# Why does blocking kinks slow a silicon step only by a square root?

**Question.** I am modelling one straight atomic step on silicon in 25 wt% TMAH with a dissolved surfactant. The step advances when kink pairs nucleate and the two kinks run apart. A kink normally waits a mean time $s$ per site. I assume that a fraction $g$ of the sites holds a surfactant molecule, that each one adds a mean delay $b$, and that pair nucleation is unaffected.

The kink speed $u$ then falls by the factor $1+gb/s$, but a mean-field rate equation gives
$$v=\frac{v_0}{\sqrt{1+gb/s}}$$
for the step velocity. Is there a model small enough to solve by hand in which this square root comes out exactly? And what precisely has to stay fixed when I say that nucleation is unaffected?

---

**Answer.** Yes: a long step whose neighbouring bonds are independent in the steady state, so that the nine configurations of two bonds are enough for the calculation. The square root holds at any kink density the model allows, provided that the quantity held fixed is the number of pairs *actually nucleated* per column and time. Slower kinks survive longer before they meet, so they become more numerous, and this recovers part of the lost speed.

Write $F=1+gb/s$ for the slowing factor of a kink.

## 1. The kink: ready or blocked

Let a kink arrive at a new site. With probability $1-g$ the site is clean, and its atom leaves after an exponentially distributed time of mean $s$. With probability $g$ a surfactant molecule must leave first, which takes an exponentially distributed time of mean $b$. The atom then needs its usual time.

So the kink is either ready (probability $P_r$) or blocked ($P_b$). It enters the blocked state at the rate $gP_r/s$ and leaves it at the rate $P_b/b$. In the steady state
$$\frac{gP_r}{s}=\frac{P_b}{b},\qquad P_r+P_b=1\quad\Rightarrow\quad P_r=\frac{1}{1+gb/s}.$$

Atoms leave at the mean rate
$$k=\frac{P_r}{s}=\frac{1}{s+gb}=\frac{k_0}{F},\qquad k_0=\frac1s .$$
With a column width $a$, the kink speed is $u=ka=u_0/F$. This is the first half of the statement.

For the step I now make the mean-field replacement: every kink gets a memoryless clock with the rate $k$. This keeps the mean wait $s+gb$, but in general not its variance: the original wait has the variance $s^2+g(2-g)b^2$, the memoryless one $(s+gb)^2$. Everything called exact below refers to the step model with this averaged clock.

## 2. The step: three kinds of bond

Number the atom columns along the step, and let $N_j$ be the number of atoms already removed from column $j$. Between neighbouring columns sits a bond with the value
$$\sigma_j=N_j-N_{j+1}\in\{+1,0,-1\}.$$

- $\sigma=+1$ is a right-moving kink, R.
- $\sigma=-1$ is a left-moving kink, L.
- $\sigma=0$ is a flat bond, 0.

Removing an atom from a column lowers the bond on its left by one and raises the bond on its right by one. Since the bonds are limited to three values, four moves are possible:

| Bonds left and right of the column | After removal | Rate | Meaning |
|---|---|---|---|
| (0, 0) | (L, R) | $\nu$ | a pair nucleates |
| (R, 0) | (0, R) | $k$ | R moves right |
| (0, L) | (L, 0) | $k$ | L moves left |
| (R, L) | (0, 0) | $2k$ | two kinks annihilate |

The last rate is $2k$ because the atom between two kinks can be taken by either of them, each at the rate $k$.

## 3. The steady state

Try independent bonds: R and L each with probability $p$, and 0 with probability $q=1-2p$. Equal probabilities for R and L make the mean slope zero, so the step is straight.

Pairs are created at the rate $\nu q^2$ per column and destroyed at the rate $2kp^2$. Set these equal:
$$\nu q^2=2kp^2 .$$

This balance is necessary. To see that the independent state is really stationary, take one column and compute the gain minus the loss of probability for each configuration of its two bonds, divided by the probability of that configuration:

| Configuration $(\sigma,\sigma')$ | Gain minus loss, relative |
|---|---|
| (L, R) | $\nu q^2/p^2=2k$ |
| (0, R) and (L, 0) | $k$ |
| (0, 0) | $2kp^2/q^2-\nu=0$ |
| (L, L) and (R, R) | $0$ |
| (R, 0) and (0, L) | $-k$ |
| (R, L) | $-2k$ |

All nine entries equal $k(\sigma'-\sigma)$. Add them over all columns of a closed ring: each bond appears once as $\sigma'$ and once as $\sigma$, so the sum is zero. The independent state is therefore stationary on a ring of any length, from two columns upwards, if the ring may have any net slope. (A ring with a net slope closes like a screw: after one turn, the row number has shifted by that slope.)

## 4. The step velocity

Each removal advances one column by the row depth $d$. The mean velocity is $d$ times the mean removal rate of a column:
$$v=d\left(\nu q^2+2k\,pq+2kp^2\right).$$
The three terms are nucleation, motion of R or L, and annihilation. With $\nu q^2=2kp^2$ and $q+2p=1$,
$$v=2dkp\,(2p+q)=2dkp .$$

Now let $i$ be the number of pairs actually nucleated per column and time,
$$i=\nu q^2=2kp^2\quad\Rightarrow\quad p=\sqrt{\frac{i}{2k}} .$$
Then
$$\boxed{\,v=d\sqrt{2ik}\,}$$
with no approximation for sparse kinks. Keep $i$ fixed and replace $k_0$ by $k_0/F$:
$$\frac{v}{v_0}=\frac{1}{\sqrt F}=\frac{1}{\sqrt{1+gb/s}} .$$

Each kink is slower by the factor $F$, and there are more kinks by the factor $\sqrt F$. The product gives the square root. The condition $q>0$, or $p<1/2$, requires $i<k/2$.

## 5. The two-column ring by hand

Two columns are the least that can hold a pair, since L and R need separate bonds. The ring has nine configurations. Its net slope never changes, so they fall into five groups that can be solved separately:

| Net slope | Configurations | Weight | Removals per column and time |
|---|---|---|---|
| $0$ | (0,0), (L,R), (R,L) | $q^2+2p^2$ | $2\nu k/(\nu+k)$ |
| $+1$ | (R,0), (0,R) | $2pq$ | $k/2$ |
| $-1$ | (L,0), (0,L) | $2pq$ | $k/2$ |
| $+2$ | (R,R) | $p^2$ | $0$ |
| $-2$ | (L,L) | $p^2$ | $0$ |

For zero slope, the flat ring waits a mean time $1/(2\nu)$ for a pair in either column, then $1/(2k)$ for the other column to go. Each column loses one atom per cycle, which gives the first rate. With slope $\pm1$, one of the two columns can move at any moment, at the rate $k$. With slope $\pm2$, nothing can move.

Insert $\nu=2kp^2/q^2$. The first group contributes
$$(q^2+2p^2)\,\frac{2\nu k}{\nu+k}=2\nu q^2=4kp^2,$$
and the groups with slope $\pm1$ together contribute $2kpq$. The sum is
$$4kp^2+2kpq=2kp,$$
the result of section 4.

The weights are those of a two-column window in a long step, and they must be recomputed when $k$ changes. In the long step, kinks enter and leave the window, so its slope can change; $p$ is set by the balance of nucleation and annihilation, $\nu q^2=2kp^2$.

The zero-slope group alone behaves differently. It nucleates one pair per cycle and two columns, so its own nucleation rate is $i_0=\nu k/(\nu+k)$ per column, and its velocity is $2d\,i_0$. At fixed $i_0$ that velocity does not depend on $k$ at all. There each pair annihilates with itself after two removals, however slow the kinks are. **The square root therefore needs kinks that meet partners from other pairs.**

## 6. Numbers

All parameters here are assumed values of the model, not data for TMAH or for a particular surfactant: $s=$ 1 ms, $b=$ 15 ms, $g=$ 0.2, $d=$ 0.3 nm and $a=$ 0.4 nm. They give $F=$ 4, and the kink speed falls from 400 to 100 nm/s.

I use two assumed nucleation rates, a low one of 0.05 and a high one of 80 pairs per column and second:

| Quantity | Low $i$, clean | Low $i$, blocked | High $i$, clean | High $i$, blocked |
|---|---|---|---|---|
| $p$ | 0.00500 | 0.0100 | 0.200 | 0.400 |
| $v$ in nm/s | 3 | 1.50 | 120 | 60 |
| $v/v_0$ | 1 | 0.500 | 1 | 0.500 |

The general formula gives $1/\sqrt F=$ 0.500, the same ratio in both cases, although the kink densities differ widely.

The averaged clock can be examined with the same numbers. The standard deviation of the original wait is 9.06 ms, that of the memoryless one 4 ms. On the other hand, each nucleated pair accounts for
$$\frac{v/d}{i}=\frac{2kp}{2kp^2}=\frac1p$$
removed atoms. In the blocked case with low $i$ these are 100 atoms, and on average 20 of their sites held a surfactant molecule. At high $i$ the second number is 0.500. A pair there averages over fewer blocked sites. All columns of the table use the averaged clock, so none of them tests the averaging itself.

## 7. What "nucleation is unaffected" has to mean

There are two candidates for the fixed quantity:

- $i$, the pairs actually nucleated per column of step;
- $\nu$, the nucleation rate of a column whose two bonds are flat.

They are related by $i=\nu q^2$, and $q$ shrinks when slow kinks accumulate. If $\nu$ is held fixed, the balance $\nu q^2=2kp^2$ gives
$$p=\frac{z}{1+2z},\qquad z=\sqrt{\frac{\nu}{2k}},$$
and hence
$$v=2dkp=\frac{d\sqrt{2\nu k}}{1+\sqrt{2\nu/k}} .$$
The velocity ratio becomes
$$\frac{v}{v_0}=\frac{1}{\sqrt F}\;\frac{1+\sqrt{2\nu/k_0}}{1+\sqrt{2\nu F/k_0}} .$$

For $F>1$ the second fraction is below one, so the step slows by more than the square root: the extra kinks occupy places where new pairs could have formed. Taking $\nu$ from the clean step in each case and holding it fixed, the ratio is 0.495 at low $i$ and 0.357 at high $i$. For $\nu F/k_0\to0$ the second fraction tends to one, and both readings of "unaffected" agree.

Speed relative to its clean value is plotted against the slowing factor $F$, for the step under both readings and for a single kink. The curve for fixed $\nu$ uses the clean step at high $i$, with $\nu=$ 222 per second and $s=$ 1 ms. It runs below the square root obtained at fixed $i$, but the step still loses a smaller part of its speed than each kink does.

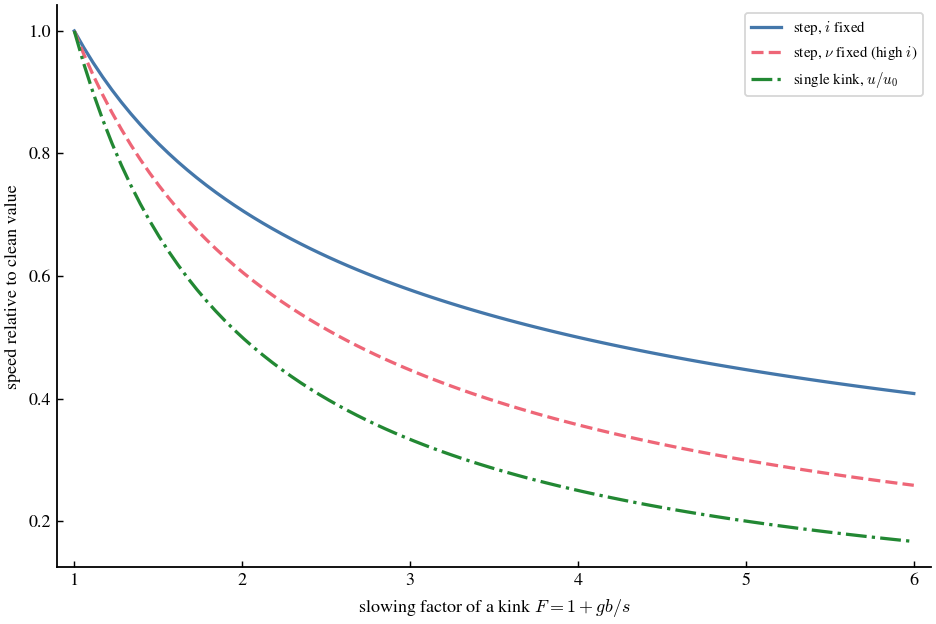

## 8. Comparison with the rate equation

The general mean-field argument uses a continuous step. Let $n$ be the number of right-moving kinks per length, equal to that of left-moving ones, and let $J$ be the number of pairs nucleated per length and time. Opposite kinks approach each other at the speed $2u$, so with independent positions
$$\frac{dn}{dt}=J-2un^2 .$$
In the steady state $n=\sqrt{J/(2u)}$, and
$$v=2dun=d\sqrt{2Ju} .$$

Put $J=i/a$, $u=ka$ and $n=p/a$. The result is $v=d\sqrt{2ik}$, identical to the lattice model. The rate equation assumes that the kinks are independent, and section 3 proves that the bonds of the lattice model are.

The formula can also be inverted. If these premises hold, a velocity ratio $r=v/v_0$ gives
$$\frac{gb}{s}=\frac{1}{r^2}-1 .$$
For the ratio in the table this is 3, the value put in. Velocities alone thus yield the product $gb/s$, but cannot separate many briefly blocked sites from a few sites blocked for long.